pH and bifluoride content of buffered HF

Buffered HF is a mixture of HF and NH₄F in water. Part of its HF is bound to fluoride as bifluoride, HF₂⁻. The five problems below derive the bifluoride content and the pH in closed form and then evaluate them for a 7:1 buffered oxide etch.

CONVENTIONS AND PREMISES

- Every concentration symbol is a numerical value in mol/L. K₁ and K₂ are therefore pure numbers.
- a is the HF added and s the NH₄F added, per litre of finished bath. Both are positive.
- b = [HF₂⁻] and h = [H⁺] at equilibrium.
- The solution is ideal: activities equal concentrations, so pH = −log₁₀ h and pK₁ = −log₁₀ K₁.
- The dissolved species counted are HF, F⁻, HF₂⁻, H⁺ and NH₄⁺. NH₄F dissociates fully, NH₄⁺ keeps its proton, and OH⁻ is left out of the charge balance.

The two equilibria are

HF ⇌ H⁺ + F⁻        K₁ = h [F⁻] / [HF]
HF + F⁻ ⇌ HF₂⁻      K₂ = b / ([HF] [F⁻])

PROBLEM 1. Count the fluorine and the charge

Express [HF] and [F⁻] through a, s, b and h. Then simplify for a bath in which h is negligible against both a − b and s − b.

Solution

Each HF and each NH₄F brings one fluorine atom, and each HF₂⁻ holds two:

[HF] + [F⁻] + 2b = a + s

The positive charge sits on NH₄⁺ and H⁺, the negative charge on F⁻ and HF₂⁻:

s + h = [F⁻] + b

The charge balance gives [F⁻] directly. Inserting it into the fluorine balance gives [HF]:

[F⁻] = s − b + h
[HF] = a − b − h

With h negligible against a − b and s − b, these become

[F⁻] = s − b
[HF] = a − b

Forming one HF₂⁻ thus removes one free HF and one free F⁻.

PROBLEM 2. Find the bifluoride content

Use the second equilibrium to find b, and decide which root of the resulting quadratic describes the bath.

Solution

Inserting the free concentrations from Problem 1 into the definition of K₂ gives

b = K₂ (a − b)(s − b)

Divide by K₂ and collect powers of b:

b² − S b + a s = 0,   with S = a + s + 1/K₂

The discriminant is

D = S² − 4as = (a − s)² + 2(a + s)/K₂ + 1/K₂²

Each term is non-negative and the last two are positive, so there are two different real roots.

To choose between them, write the quadratic as

q(b) = (a − b)(s − b) − b/K₂

At b = 0 it equals as, which is positive. At b = a it equals −a/K₂, and at b = s it equals −s/K₂; both are negative. The parabola opens upward, so the smaller root lies between 0 and the lesser of a and s, while the larger root exceeds both a and s. The larger root would make [HF] and [F⁻] negative. The bath therefore has

b = (S − √D)/2

Multiplying numerator and denominator by S + √D gives an equivalent form that avoids subtracting two nearly equal numbers when K₂ is small:

b = 2as / (S + √D)

PROBLEM 3. Find the pH

Combine the free concentrations with the first equilibrium. Give the pH first in terms of b, then in terms of a, s and the constants.

Solution

Solve the definition of K₁ for h:

h = K₁ [HF]/[F⁻] = K₁ (a − b)/(s − b)

Taking −log₁₀ of both sides gives

pH = pK₁ + log₁₀[(s − b)/(a − b)]

The ratio contains the free concentrations, not the amounts poured in. To eliminate b, insert the root from Problem 2:

s − b = (√D + s − a − 1/K₂)/2
a − b = (√D + a − s − 1/K₂)/2

The factors 1/2 cancel in the ratio:

pH = pK₁ + log₁₀[(√D + s − a − 1/K₂)/(√D + a − s − 1/K₂)]

This is the closed form. Its premises are those listed at the top, together with negligible h in the two balances.

PROBLEM 4. See what bifluoride and dilution do to the pH

(a) Find the pH at a = s.
(b) For s > a, compare the pH with the value pK₁ + log₁₀(s/a) that results when bifluoride is ignored.
(c) For s > a, find the direction in which the pH moves when water is added. Keep h negligible throughout.

Solution

(a) At a = s the free concentrations s − b and a − b are equal. Their ratio is 1 and its logarithm is zero, so pH = pK₁ for every positive K₂. Bifluoride formation takes equal amounts from two equal stocks and leaves their ratio unchanged.

(b) Let r(b) = (s − b)/(a − b). Its derivative is

dr/db = (s − a)/(a − b)²

For s > a this is positive, so r rises from s/a at b = 0 as b grows. The bath has b > 0, and its pH therefore lies above pK₁ + log₁₀(s/a). The same loss from both stocks is a larger fraction of the smaller one, which here is HF.

(c) Let water increase the volume by a factor λ > 1. The amounts added become a/λ and s/λ per litre. Write the new bifluoride concentration as y/λ. The equation of Problem 2 becomes

y/λ = K₂ (a − y)(s − y)/λ²

or, after multiplication by λ,

y = (K₂/λ)(a − y)(s − y)

This is the original equation with K₂ replaced by K₂/λ. The free concentrations are (s − y)/λ and (a − y)/λ, so their ratio is r(y).

It remains to see how y responds to the smaller constant. Rearranged, the equation reads

(a − y)(s − y)/y = λ/K₂

For y between 0 and a, the left side falls as y rises. A larger λ on the right therefore requires a smaller y. By part (b), r(y) then falls too. Adding water lowers the pH of a bath with s > a, while the pH stays above pK₁ + log₁₀(s/a).

PROBLEM 5. Apply the result to a 7:1 buffered oxide etch

Mix 7 volumes of NH₄F stock with 1 volume of HF stock. The model uses these assumed parameters:

HF stock: 28 mol/L
NH₄F stock: 12 mol/L
pK₁ = 3.2
K₂ = 4

The volumes are assumed to add. Find the composition and pH of the bath, check that h was negligible, and find the pH after dilution with water by a factor λ = 10.

Solution

Step 1: amounts per litre of bath. The finished bath has 8 volumes, so

a = (HF stock)/8 = 3.50 mol/L
s = 7 (NH₄F stock)/8 = 10.5 mol/L

Step 2: bifluoride. The formulas of Problem 2 give

S = 14.25 mol/L
√D = 7.487 mol/L
b = [HF₂⁻] = 3.381 mol/L

Step 3: free species. Subtraction gives

[HF] = a − b = 0.119 mol/L
[F⁻] = s − b = 7.12 mol/L

Of the HF poured in, 96.6 percent is bound as bifluoride.

Step 4: pH. The ratio [F⁻]/[HF] is 59.9, and therefore

pH = 4.98

Ignoring bifluoride would give pH = 3.68. Binding to fluoride raises the model's pH by 1.30, in the direction found in Problem 4.

Step 5: check on h. Restore h in the balances and let u = [HF]. The charge balance and the two equilibria give

K₁ u (1 + K₂ u) = h (s + h)
b = (s + h) K₂ u/(1 + K₂ u)

The first line shows that u rises with h, and the second that b then rises as well. The remaining balance,

u + b + h = a,

has a left side that grows steadily from zero with h, so it has one positive solution. Solving it numerically gives a pH that differs from the closed form by less than 0.001. Dropping h is justified for this bath at that tolerance.

Step 6: dilution. Replacing a and s by a/λ and s/λ in the closed form gives

pH = 4.17

The same numerical check again finds a difference below 0.001. The diluted bath has a lower pH than the original, although water was the sole addition: dilution splits bifluoride into equal amounts of HF and F⁻, which brings their ratio closer to s/a.

The pH falls toward the value without bifluoride, pK₁ + log₁₀(s/a), as water is added. The curve is the closed form plotted against the dilution factor λ, and the horizontal line is the value without bifluoride. Held fixed are the undiluted amounts a = 3.50 mol/L and s = 10.5 mol/L, together with pK₁ = 3.2 and K₂ = 4.

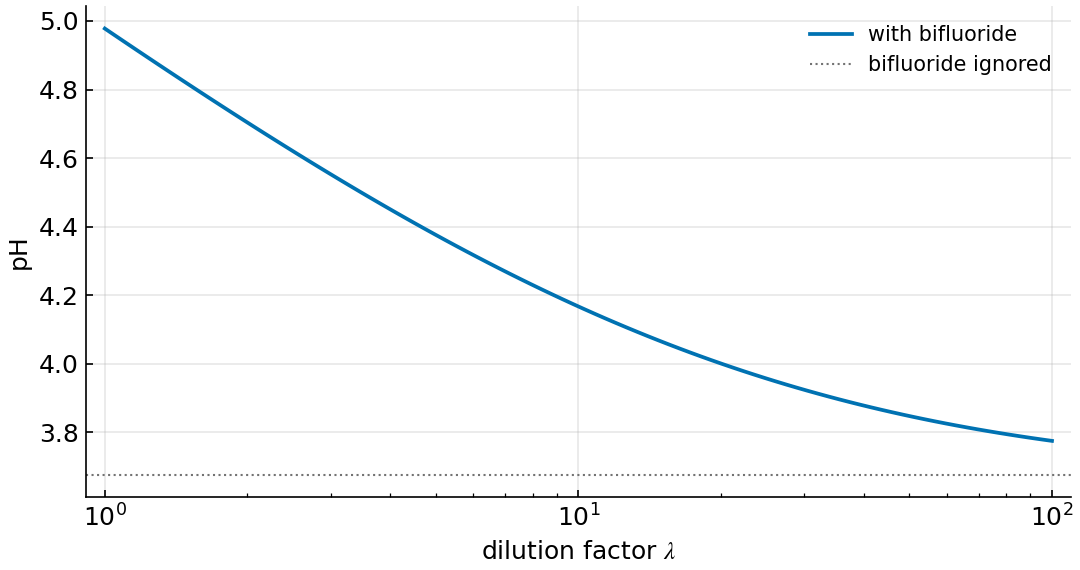

The ideal estimate for the 7:1 model bath is thus pH 4.98 with 3.38 mol/L of bifluoride. Both numbers rest on the assumed stock concentrations and K₂; the pH also rests on the assumed pK₁.